# Why does the Euler class of two real bands count their nodes, and why does just its parity survive when bands are added?

## Question

I am working with a spinless kagome tight-binding model with one orbital per site (a CoSn-type toy model), in which a flat band touches a dispersive band quadratically at $\Gamma$. Because of $C_2T$ symmetry the Bloch Hamiltonian can be made real. For two real bands $u_1,u_2$ the Euler class is defined as

$$e_2=\frac1{2\pi}\int_{\rm BZ}\big(\langle\partial_xu_1|\partial_yu_2\rangle-\langle\partial_yu_1|\partial_xu_2\rangle\big)\,dx\,dy .$$

Why is this an integer, why does it equal the winding of the Wilson loop, and why does it force $2|e_2|$ nodes of the same charge? How does it turn into the second Stiefel–Whitney class $w_2$ when more bands are included, and where does the formula for $w_2$ in terms of inversion eigenvalues come from? I would like two proofs that do not lean on each other, with their assumptions. Finally, can I read $e_2$ off the winding number of my quadratic touching?

## Answer

One touching does not determine $e_2$. The two bands must be separated from all others, and it is the sum of the charges of all their nodes that equals $2e_2$. In the kagome model worked out below, $e_2=+1$ while the touching at $\Gamma$ has charge $-2$.

### Conventions and claims

**Real bands.** Use the coordinates $x=\mathbf k\cdot\mathbf a_1$ and $y=\mathbf k\cdot\mathbf a_2$, so that the zone is the torus $-\pi\le x,y\le\pi$. The symmetry $C_2T$, or $PT$ for spinless particles, is antiunitary, leaves $\mathbf k$ fixed and squares to $+1$. There is then an orbital basis in which it acts as complex conjugation, and $H(\mathbf k)$, taken to be smooth, is real and symmetric. The Bloch phases contain the orbital positions, measured from the symmetry centre, so

$$H(\mathbf k+\mathbf G)=V_{\mathbf G}H(\mathbf k)V_{\mathbf G}^T\tag1$$

with constant real orthogonal matrices $V_{\mathbf G}$. Write $V_1,V_2$ for the shifts of $x$ and $y$ by $2\pi$. A vector field is called *periodic* if $v(\mathbf k+\mathbf G)=V_{\mathbf G}v(\mathbf k)$.

Take $N$ bands separated from all others at every $\mathbf k$. A *frame* $U=(u_1,\dots,u_N)$ is a real orthonormal basis of their span, not necessarily of eigenvectors. The bands are *orientable* if a handedness of frames can be chosen continuously and periodically. We assume this, fix the choice and use right-handed frames.

**Connection.** For $N=2$ put $A_i=\langle u_1|\partial_iu_2\rangle$. The integrand of $e_2$ is $F=\partial_xA_y-\partial_yA_x$. A rotation of the frame acts as

$$U\to UR(\chi),\quad R(\chi)=\begin{pmatrix}\cos\chi&-\sin\chi\\ \sin\chi&\cos\chi\end{pmatrix},\quad A_i\to A_i-\partial_i\chi ,\tag2$$

so $F$ is the same in all right-handed frames.

**Wilson loop.** A frame is parallel transported along $y$ if $U^T\partial_yU=0$. Two such frames on one line differ by a constant matrix, so

$$U(x,y+2\pi)=V_2\,U(x,y)\,W(x),\tag3$$

which defines the Wilson loop $W(x)\in SO(N)$. For $N=2$ write $W=R(\phi(x))$ with $\phi$ continuous.

**Node charge.** In a smooth frame of two bands, $U^THU=h_0+h_z\sigma_z+h_x\sigma_x$. Put $z=h_z+ih_x$. The splitting is $2|z|$, and the upper eigenvector makes the angle $\frac12\arg z$ with $u_1$. Under (2), therefore, $z\to ze^{-2i\chi}$. A node is an isolated zero of $z$, and its charge $q$ is the winding number of $z$ on a small counterclockwise circle in the $(x,y)$ plane.

**The class $w_2$.** Call a set of bands *trivial* if it has a continuous periodic frame on the whole torus. For $N\ge3$ orientable bands, $w_2=0$ if they are trivial and $w_2=1$ otherwise. For $N=2$, add one trivial band first.

**Inversion.** Where inversion is used, it is a constant real orthogonal matrix $\Pi$ with

$$\Pi^2=1,\qquad \Pi H(\mathbf k)\Pi=H(-\mathbf k),\qquad \Pi V_{\mathbf G}\Pi=V_{\mathbf G}^{-1}.$$

At the four time-reversal-invariant momenta (TRIM) $\mathbf k=\mathbf G/2$, the parity operator is $V_{\mathbf G}\Pi$. Let $n_-$ be the number of odd states among the $N$ bands.

The claims are:

1. $e_2=[\phi(\pi)-\phi(-\pi)]/2\pi$, an integer.
2. The node charges obey $\sum_aq_a=2e_2$.
3. After trivial bands are added, $w_2=e_2\bmod 2$.
4. With inversion, for any $N\ge2$,

$$(-1)^{w_2}=\prod_{\rm TRIM}(-1)^{\lfloor n_-/2\rfloor}.\tag4$$

By claim 2, two bands with $e_2\ne0$ must touch. If all their nodes have $q=\pm1$, those with the sign of $e_2$ outnumber the others by $2|e_2|$. Reversing the handedness reverses $e_2$, $\phi$ and every $q_a$ together.

### Route 1: parallel transport and the spin cover

This route uses a frame without singularities and puts all the topology into the mismatch between two edges of the zone.

**Step 1: the frame.** On the line $y=0$, any smooth frame returns after one period in $x$ rotated by an element of $SO(N)$, by orientability. Since $SO(N)$ is connected, this rotation can be undone gradually along the line, which gives a frame periodic in $x$. Transport it along $y$ from every point of the line. The result is smooth in the whole plane and periodic in $x$, and $W(x)$ in (3) is a closed loop in $SO(N)$.

**Step 2: the winding.** Let $N=2$. In this frame $A_y=0$, so $F=-\partial_yA_x$. By (3), the frame at $y=\pi$ is the frame at $y=-\pi$ rotated by $\phi(x)$, apart from the constant $V_2$, which drops out of $A$. Then (2) gives $A_x(x,\pi)=A_x(x,-\pi)-\phi'(x)$, and

$$\int_{-\pi}^{\pi}F\,dy=\phi'(x).\tag5$$

Integration over $x$ gives $2\pi e_2=\phi(\pi)-\phi(-\pi)$. Since $W(\pi)=W(-\pi)$, the right side is a multiple of $2\pi$. This is claim 1.

**Step 3: the nodes.** In the same frame $z$ is a smooth function on the whole cell. Shift the cell if necessary so that no node lies on its edge. By the argument principle, $2\pi\sum_aq_a$ is the change of $\arg z$ counterclockwise around that edge.

The two vertical sides cancel, because $z$ is periodic in $x$. On the horizontal sides, (1) and (3) give

$$z(x,\pi)=z(x,-\pi)\,e^{-2i\phi(x)}.$$

If $\arg z$ changes by $\delta$ from left to right along the bottom, it changes by $\delta-4\pi e_2$ from left to right along the top. The top is traversed backwards, so

$$2\pi\sum_aq_a=\delta-(\delta-4\pi e_2)=4\pi e_2 .$$

This is claim 2.

**Step 4: more bands.** Let $U$ be any continuous frame on the cell, transported or not, that is periodic in $x$ and has the mismatch $U(x,\pi)=V_2U(x,-\pi)W(x)$. If the loop $W$ can be contracted, through loops $W_y$ that run from $W_{-\pi}=1$ to $W_\pi=W$, then $UW_y^{-1}$ is a periodic frame. Conversely, if $UM$ is periodic for some field $M(x,y)\in SO(N)$, then $M(x,-\pi)=W(x)M(x,\pi)$. The two loops $M(x,\pm\pi)$ are deformed into each other by varying $y$, so $W$ is contractible. The bands are thus trivial precisely when $W$ is contractible.

To decide this, take Clifford generators with $\gamma_i\gamma_j+\gamma_j\gamma_i=2\delta_{ij}$. Represent the reflection along a unit vector $b$ by $\pm\sum_ib_i\gamma_i$. Products of these elements form the double cover $\mathrm{Pin}(N)$ of $O(N)$. A closed loop $M(x)$ in $O(N)$ lifts to a continuous path $\tilde M(x)$ with

$$\tilde M(\pi)=\eta[M]\,\tilde M(-\pi),\qquad\eta[M]=\pm1,$$

and $\eta$ is multiplicative under pointwise products of loops. For $N\ge3$ the part that covers $SO(N)$ is the simply connected group $\mathrm{Spin}(N)$. Hence $W$ is contractible precisely when its lift closes:

$$(-1)^{w_2}=\eta[W].\tag6$$

Now combine the transported frame of the pair with a periodic frame of the added bands. The mismatch is $R(\phi)\oplus1$, whose lift is

$$\cos\frac\phi2-\gamma_1\gamma_2\sin\frac\phi2 .$$

When $\phi$ advances by $2\pi e_2$, this is multiplied by $(-1)^{e_2}$, which is claim 3. Since $w_2$ depends on the span of the enlarged set, it stays the same if gaps inside that set close.

**Step 5: inversion.** If $N=2$, add a decoupled trivial band that is even at all TRIM; this changes neither side of (4). Use the transported frame of step 1. Inversion maps transported frames to transported frames, so

$$\Pi\,U(x,y)=U(-x,-y)\,S_0(x),$$

with $S_0\in O(N)$ independent of $y$ and periodic in $x$. Applying $\Pi$ twice gives $S_0(-x)S_0(x)=1$. Applying $\Pi$ to (3) gives $S_0(x)W(x)=W(-x)^{-1}S_0(x)$. Therefore $S_\pi=S_0W$ also obeys $S_\pi(-x)S_\pi(x)=1$.

Let $x_0$ be $0$ or $\pi$. The parity operator at $(x_0,0)$ has the matrix $S_0(x_0)$. From $(x_0,\pi)$ inversion leads to $y=-\pi$, and (3) brings the frame back, so the parity matrix there is $W(x_0)^{-1}S_0(x_0)=S_\pi(x_0)$.

Let $S$ be either of the two loops. The product $\tilde S(-x)\tilde S(x)$ covers the identity, so it equals $\pm1$, and by continuity it is constant. Its values at $x=0$ and $x=\pi$ are $\tilde S(0)^2$ and $\eta[S]\,\tilde S(\pi)^2$. Thus

$$\eta[S]=\tilde S(0)^2\,\tilde S(\pi)^2 .$$

A parity matrix is a product of $n_-$ reflections along orthogonal axes. In its eigenbasis its lift is $\pm\gamma_1\cdots\gamma_{n_-}$, and reordering the generators gives

$$(\gamma_1\cdots\gamma_{n_-})^2=(-1)^{n_-(n_--1)/2}=(-1)^{\lfloor n_-/2\rfloor}.$$

Finally $\eta[W]=\eta[S_0]\,\eta[S_\pi]$ is the product of these four squares. With (6), this is claim 4.

### Route 2: counting vortices

This route keeps the frame periodic and puts all the topology into point singularities. It uses the conventions above and no result of route 1.

**Step 1: the integer.** Let $N=2$, and take a smooth periodic field $v(\mathbf k)$ in the span of the two bands. It has two components and depends on two variables. By the transversality theorem, a small perturbation makes its zeros isolated, hence finite in number.

Away from the zeros, set $u_1=v/|v|$ and let $u_2$ be $u_1$ turned by a positive quarter turn. This frame is periodic. Near a zero it differs from a smooth local frame by a rotation $R(\chi)$, where $\chi$ advances by $2\pi\nu_a$ on a counterclockwise circle. The integer $\nu_a$ is the index of the zero. By (2), as the circle shrinks,

$$\oint_aA\to-2\pi\nu_a ,$$

because the smooth local connection contributes nothing in the limit.

Apply Stokes' theorem to the torus with small discs around the zeros removed. Its boundary consists of the circles, traversed clockwise, so

$$2\pi e_2=-\sum_a\oint_aA=2\pi\sum_a\nu_a .\tag7$$

Thus $e_2$ is an integer, and the index sum is the same for every choice of $v$.

**Step 2: the Wilson loop.** Take a line of constant $x$ that misses the zeros. By (2), rotating the frame by an angle with $\partial_y\chi=A_y$ makes it parallel transported. It then returns rotated by

$$g(x)=\int_{-\pi}^{\pi}A_y\,dy ,$$

so $\phi=g$ modulo $2\pi$. The function $g$ is periodic in $x$, but it jumps. Its values just to the right and just to the left of a zero differ by the counterclockwise integral of $A$ around a thin strip, which is $-2\pi\nu_a$. Starting from a line without zeros, the continuous branch is therefore

$$\phi(x)=g(x)+2\pi\sum_{\text{zeros passed}}\nu_a .\tag8$$

After one period $g$ has returned to its value and each zero has been passed once. The winding of $\phi$ is $\sum_a\nu_a$, which is $e_2$ by (7). This is claim 1.

**Step 3: the nodes.** Now take for $u_1$ the upper eigenvector, with $u_2$ again a positive quarter turn away. Away from the nodes this frame is defined up to the overall sign $(u_1,u_2)\to(-u_1,-u_2)$. That sign drops out of $A$, so $A$ is single valued and periodic on the torus without the nodes.

Relative to a smooth local frame, the eigenvector has the angle $\chi=\frac12\arg z$. Around a node this advances by $\pi q_a$, so $\oint_aA\to-\pi q_a$. Stokes' theorem gives

$$2\pi e_2=\pi\sum_aq_a ,$$

which is claim 2.

**Step 4: more bands.** For $N\ge3$, consider a periodic frame defined everywhere except at finitely many points. Around each point, comparison with a smooth local frame gives a loop in $SO(N)$. We use the theorem that $\pi_1(SO(N))=\mathbb Z_2$, generated by one full turn in a plane. Each defect then has a class $d_a\in\{0,1\}$, and

$$w_2=\sum_ad_a\bmod2 .\tag9$$

To prove (9), enclose all defects in one disc and compare the frame on its rim with a frame that is smooth on the disc. The resulting loop has the class $\sum_ad_a$. If that class is zero, the frame on the rim extends over the disc, and the bands are trivial.

Conversely, suppose a periodic frame without defects exists. Comparing the two frames gives a map from the torus without the disc into $SO(N)$. On that surface the rim is homotopic to the commutator of the two cycles of the torus. Since $\mathbb Z_2$ is abelian, the class of the rim vanishes. This proves (9).

Now append a periodic frame of the added trivial bands to the frame of step 1. A zero of index $\nu_a$ becomes a defect with $\nu_a$ full turns in one plane, so $d_a=\nu_a\bmod2$. Equations (7) and (9) give claim 3. Equation (9) also shows that adding further trivial bands leaves $w_2$ unchanged.

**Step 5: inversion.** The matrix of $\Pi$ between right-handed frames at $\mathbf k$ and $-\mathbf k$ has determinant $\pm1$, which is constant by continuity. At a TRIM it equals $(-1)^{n_-}$, so the four $n_-$ are all even or all odd.

If they are odd, add a decoupled trivial band that is odd at all TRIM. This raises each $\lfloor n_-/2\rfloor$ by one and leaves the product of the four signs unchanged. Adding an even trivial band changes nothing either. We may therefore take all $n_-$ even and $N\ge3$.

We build a frame with $\Pi U(\mathbf k)=U(-\mathbf k)$ and count its defects. Near a TRIM $\mathbf k_0=\mathbf G/2$ this condition reads

$$V_{\mathbf G}\Pi\,U(\mathbf k_0+\boldsymbol\kappa)=U(\mathbf k_0-\boldsymbol\kappa).$$

Project the parity eigenvectors at $\mathbf k_0$ onto the bands at $\mathbf k_0+\boldsymbol\kappa$ and orthonormalise them. The even columns of this smooth local frame satisfy the condition, and the odd columns violate it by a sign.

Group the odd columns in pairs, and rotate each pair by $R(\alpha)$, where $\alpha$ is the polar angle of $\boldsymbol\kappa$. Reversing $\boldsymbol\kappa$ adds $\pi$ to $\alpha$, and $R(\alpha+\pi)=-R(\alpha)$ cancels the sign. The frame now satisfies the condition on a punctured disc. It makes one full turn in each of $n_-/2$ planes, so its defect has the class $n_-/2\bmod2$.

Outside the four discs inversion has no fixed point. Identifying $\mathbf k$ with $-\mathbf k$ gives a surface with four boundary circles, on which the bands are orientable because the determinant above is $+1$. Triangulate this surface, keeping the frames already chosen on its boundary. Choose frames at the remaining vertices and join them along the edges, which is possible because $SO(N)$ is connected. Extending radially into each triangle leaves at most one defect in it.

Back on the torus, each of these further defects occurs twice, at $\pm\mathbf k$, with the same class. The pairs drop out of (9), leaving $w_2=\sum_{\rm TRIM}n_-/2\bmod2$. This is claim 4.

### The kagome model

Let $\mathbf a_1,\mathbf a_2$ have equal length and enclose the angle $2\pi/3$. Measured from a hexagon centre, the sites lie at $\mathbf a_1/2$, $\mathbf a_2/2$ and $-(\mathbf a_1+\mathbf a_2)/2$, with Bloch phases $(\theta_1,\theta_2,\theta_3)=(x,\,y,\,-x-y)/2$. Take a site energy $\epsilon$ and hoppings $-t_1$ to nearest neighbours, $-t_2$ to second neighbours and $-t_3$ across a hexagon:

$$H_{ij}=-2t_1\cos(\theta_i+\theta_j)-2t_2\cos(\theta_i-\theta_j)\quad(i\ne j),$$

$$H_{ii}=\epsilon-2t_3\cos2\theta_i .$$

Here $V_1=\mathrm{diag}(-1,1,-1)$, $V_2=\mathrm{diag}(1,-1,-1)$ and $\Pi=1$. The zone corners $K,K'$ are at $(x,y)=\pm(2\pi/3,2\pi/3)$.

With $t_1>0$ alone, the levels are $(-4,2,2)\,t_1$ at $\Gamma$ and $(-1,-1,2)\,t_1$ at $K$. The middle band touches both of its neighbours, so neither pair is isolated and $e_2$ is not defined.

**An isolated pair.** Choose $t_1=t_3=(\lambda+\mu)/4$, $t_2=(\lambda-\mu)/4$ and $\epsilon=-2t_2$, with $\lambda>3\mu>0$. In terms of the vectors with components $c_j=\cos\theta_j$ and $s_j=\sin\theta_j$,

$$H=-\lambda\,cc^T+\mu\,ss^T .$$

This matrix annihilates

$$f=c\times s=\Big(-\sin\frac{x+2y}2,\ \sin\frac{2x+y}2,\ \sin\frac{y-x}2\Big),$$

so one band is flat at $E=0$. The trace $\tau$ and the sum $-\lambda\mu|f|^2$ of the principal $2\times2$ minors give the other two:

$$E_\pm=\frac\tau2\pm\sqrt{\frac{\tau^2}4+\lambda\mu|f|^2},\qquad\tau=3\mu-(\lambda+\mu)|c|^2 .$$

Since $|c|^2=\frac34+\frac14|1+e^{ix}+e^{-iy}|^2$, we have $E_-\le\tau\le-\Delta$ with $\Delta=\frac34(\lambda-3\mu)$, and equality holds at $K$. The upper two bands are thus isolated by the gap $\Delta$. For the assumed model values $\lambda=$ 0.5 eV and $\mu=$ 0.1 eV, the hoppings are $t_1=t_3=$ 0.15 eV and $t_2=$ 0.10 eV, and the model's gap is 0.15 eV.

The lowest eigenvector $m$ cannot be orthogonal to $c$, since its energy would then be non-negative. Fix its sign by $m\cdot c<0$. Then $m$ is periodic and even in $\mathbf k$. Because $\det V_{\mathbf G}=1$, the rule $u_1\times u_2=m$ orients the upper pair.

**The integral.** Within the plane of the pair, derivatives of $u_1$ point along $u_2$ and derivatives of $u_2$ along $u_1$, so these parts drop out of $F$. The normal parts are $-(u_j\cdot\partial m)\,m$, which gives $F=m\cdot(\partial_xm\times\partial_ym)$.

The gap stays open as $\mu\to0$, so the integer $e_2$ can be evaluated there. Then $m=-c/|c|$, and $c\cdot(\partial_xc\times\partial_yc)=(|c|^2-3)/8$ gives

$$F=\frac{3-|c|^2}{8|c|^3}.$$

Numerical integration over the zone yields $e_2=$ 1.0000.

**The nodes.** For $\mu>0$ the pair touches where $f=0$, that is, at $\Gamma$, $K$ and $K'$. There $s$ is a multiple of $c$, so $m=-c/|c|$. The field $f$ is periodic and lies in the span of the pair, and its index is the sign of $J=m\cdot(\partial_xf\times\partial_yf)$. The upper eigenvector is perpendicular to $f$ and turns with it, so $q=2\nu$.

| Point | $J$ | $\nu$ | $q$ |
|---|---|---|---|
| $\Gamma$ | $-3\sqrt3/4$ | $-1$ | $-2$ |
| $K$ | $+3\sqrt3/4$ | $+1$ | $+2$ |
| $K'$ | $+3\sqrt3/4$ | $+1$ | $+2$ |

Since $J\ne0$, $f$ vanishes linearly, and $E_+\simeq\lambda\mu|f|^2/|\tau|$ makes all three touchings quadratic. The sums are $\sum\nu=1=e_2$ and $\sum q=2=2e_2$. The touching at $\Gamma$ has the sign opposite to the net charge.

**The Wilson phase.** At $\mu=0$, equation (5) gives the advance of $\phi$ from $x=\pi/3$ to $x=\pi$ as 2.5447. In the frame built on $v=f$, the function $g$ changes by -3.7385 over the same interval. The difference is $2\pi$, as (8) requires for a strip that contains $K$.

The continuous Wilson phase $\phi(x)$ of route 1 is compared below with the periodic function $g(x)$ of route 2, which follows from it by (8), for $\mu=0$, $v=f$ and $\phi(-\pi)=0$. The phase $\phi$ rises smoothly by $2\pi$ across the zone, so $e_2=1$. The function $g$ has the same slope but jumps by $-2\pi\nu_a$ at each zero of $f$, down at $K'$ and $K$ and up at $\Gamma$, and so returns to its starting value.

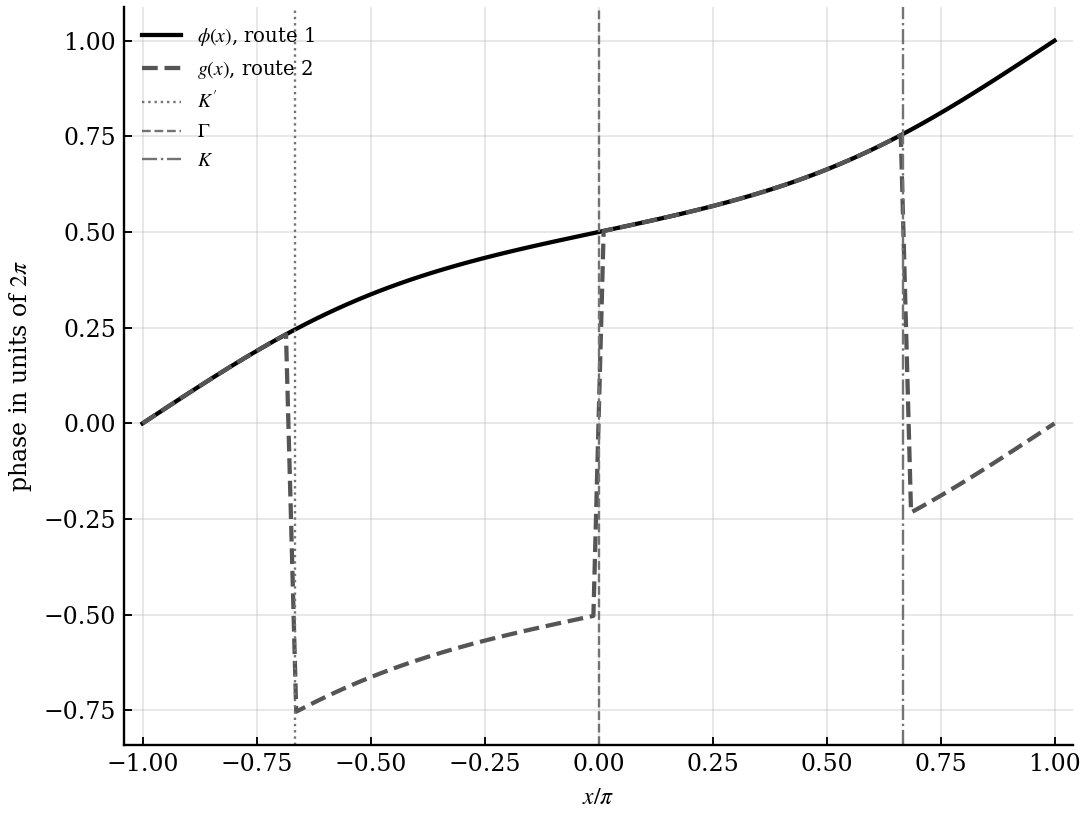

**The parities.** The lowest band is even at all TRIM, because $m$ is periodic and even. At $\Gamma$ the parity operator is the identity, and at the other three TRIM it has the eigenvalues $(+1,-1,-1)$. The pair therefore has $n_-=0,2,2,2$, and (4) gives $w_2=1=e_2\bmod2$.

Adding the lowest band, which is trivial, changes no $n_-$, so all three bands together also have $w_2=1$. The constant orbital basis is no counterexample, since it is not periodic under the matrices $V_{\mathbf G}$.

### What each route assumes

**Both routes** rest on these premises:

- An antiunitary symmetry fixes every $\mathbf k$ and squares to $+1$, and the real Hamiltonian is smooth and obeys (1).
- The chosen bands are separated from all others over the whole zone. The nearest-neighbour kagome model violates this for either pair.
- The bands are orientable.
- For claim 2, the nodes are isolated. For claim 3, the added bands are trivial. For claim 4, there is an inversion that is real in the same basis as $H$.

**Route 1** uses the torus as a family of closed lines, and the smooth dependence of parallel transport on the line. Orientability supplies the frame periodic in $x$ and puts $W$ in $SO(N)$. The node count uses the argument principle. Claims 3 and 4 use the double cover of $O(N)$ and the simple connectedness of $\mathrm{Spin}(N)$ for $N\ge3$; the exponent $\lfloor n_-/2\rfloor$ comes from reordering Clifford generators. This route needs no general-position argument, and it gives the slope (5) of the Wilson phase on every line.

**Route 2** uses the transversality theorem, Stokes' theorem, a triangulation and $\pi_1(SO(N))=\mathbb Z_2$ for $N\ge3$. Orientability defines the positive quarter turn, and with it a common sign convention for all indices and charges. The exponent $\lfloor n_-/2\rfloor$ counts the vortices that inversion forces at a TRIM. The torus enters through the Wilson loop, the commutator in step 4 and the four fixed points in step 5. Steps 1 and 3 use none of these, so $e_2=\sum_a\nu_a$ and $\sum_aq_a=2e_2$ hold for two isolated orientable real bands over any closed oriented surface.